A sound wave enters from the left and meets ten bilayers AB, each layer a quarter of a wavelength thick, with A also filling the space on both sides. The calculation treats the layers as elastic continua without absorption, with round model values that give B an acoustic impedance 1.2 times that of A. Circles show the energy flux travelling forward in each layer, squares the flux travelling back.

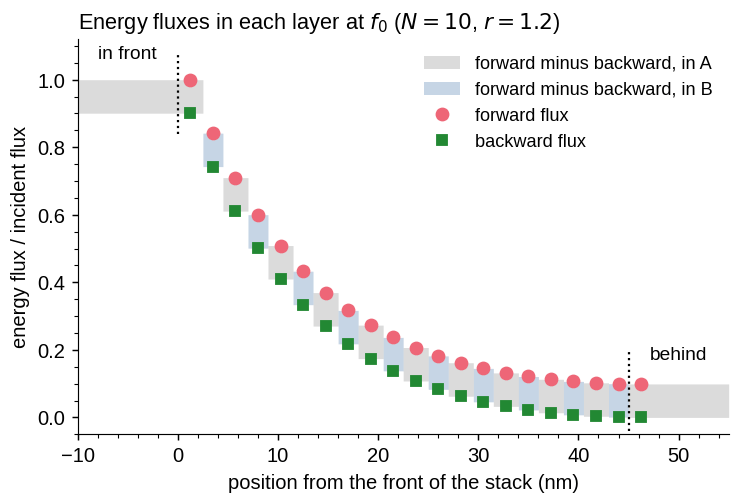

Now remove the last five bilayers, so that A fills everything beyond 22.5 nm. How much energy gets through?

Many would keep the left half of the drawing and let the circle just beyond 22.5 nm escape as the transmitted wave. But the square below that circle is well above zero. It belongs to a wave sent back by the layers now removed, and with A alone behind the cut, nothing returns. The left half therefore cannot survive unchanged.

The right half can. What happens in a layer depends on what lies behind it, apart from an overall scale set by the incoming wave. Five bilayers with A behind them are already drawn, from 22.5 to 45 nm, and they end correctly, with a square at zero. The grey layer that begins at 22.5 nm plays the part of the incident medium. Slide this half to the front and stretch it vertically until its first circle stands at 1.

**Prediction:** the transmitted fraction is the height of the shaded band divided by the height of the circle just beyond 22.5 nm, both read from the present figure. This gives about 0.48, more than twice the flux that the cut-off drawing would have let out.

The whole picture changes with it. The band becomes nearly five times as tall in every layer, the first square drops to about 0.52, and the circles start to fall more gently than they do now. Removing layers at the back changes the reflection at the very front, because the waves they returned helped to suppress the forward wave through interference.